Linear stability run for the model alloy film is done: two species, the larger one diffusing nine times faster on the surface, film stretched on its substrate (misfit $\varepsilon<0$). A ripple of wave number $k$ grows where the black curve $F(k)$ rises above the straight line $V(k+k_0)$. The line is the smoothing that counts at growth speed $V$: surface tension gives the $k$, and stress, by driving the big, fast atoms off the crests, gives the $k_0$. $F$ is the roughening that survives when lateral diffusion evens out the composition.

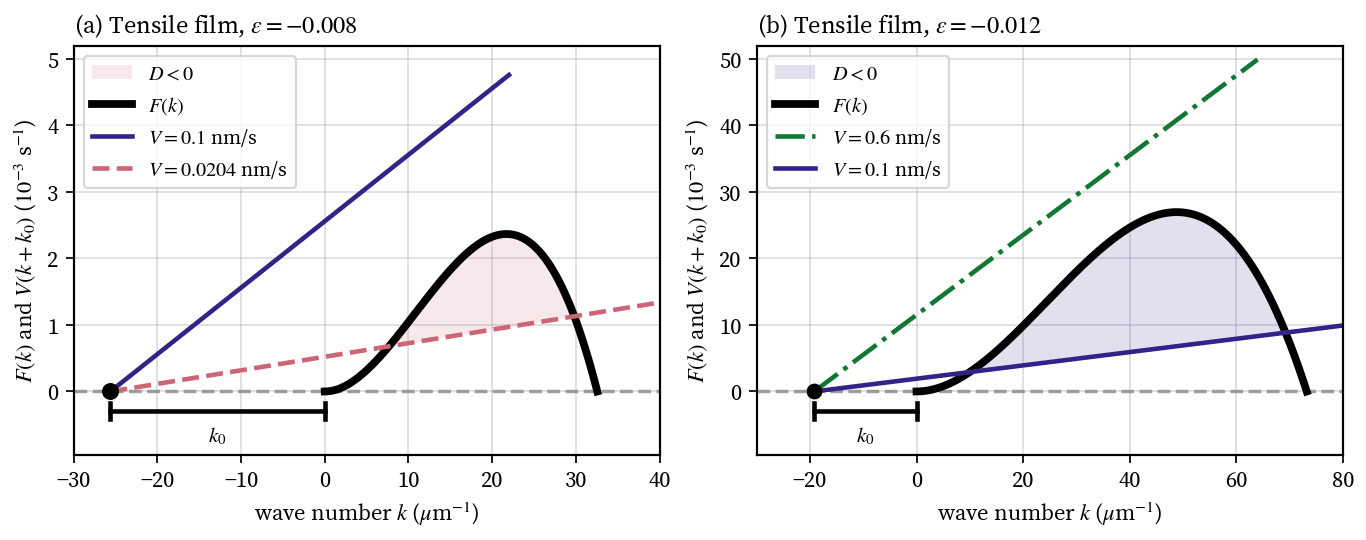

The dark blue line is the same growth speed in both panels. In (a) it passes clear over the hump; in (b) it cuts through it. (The vertical scales differ tenfold, so the line only looks flatter.)

Two things changed between the panels. The $k_0$ bar got shorter, so stress smooths less. And the hump grew. Which one cost the film its stability?

The threshold speed isn't drawn, but a ruler finds it: pivot on the black dot and tilt until the edge just touches the hump. The slope is the critical speed $V_c$, directly in nm/s, since $10^{-3}\ \mathrm{s^{-1}}$ divided by $\mu\mathrm{m}^{-1}$ is nm/s.

In (b) I touch near $k\approx42$, height about 25:

$$V_c\approx\frac{25}{42+19}\approx0.41\ \text{nm/s}.$$

Now give (b) the longer bar from (a), about 26, and keep its hump. The touching point hardly moves:

$$\frac{25}{42+26}\approx0.37\ \text{nm/s}.$$

Still far above 0.1. The reverse swap agrees: with the dot in (a) pushed in to $-19$, the ruler slope is only about 0.06, and the blue line would still clear. So it's the hump. The lost stress smoothing accounts for only about a tenth of the threshold in (b).

Why so much hump for half as much misfit again? $F$ has the form $a\varepsilon^2k^2-bk^3$, with $a$ and $b$ fixed by the alloy. Its peak sits at $k\propto\varepsilon^2$, so its height goes as $\varepsilon^6$. From 0.008 to 0.012 that is $1.5^6\approx11.4$. Read the two crests and divide: it holds.

$V_c$ can't rise by that full factor, because the touching point also moves right and the ruler has a longer run. Left to do with the ruler: $V_c$ in (a), height over run from its own dot. It should come out near one eighth of the value in (b).

Note beside the number: this is a threshold for a thick film that stays coherent. At these misfits a real one would probably form dislocations first.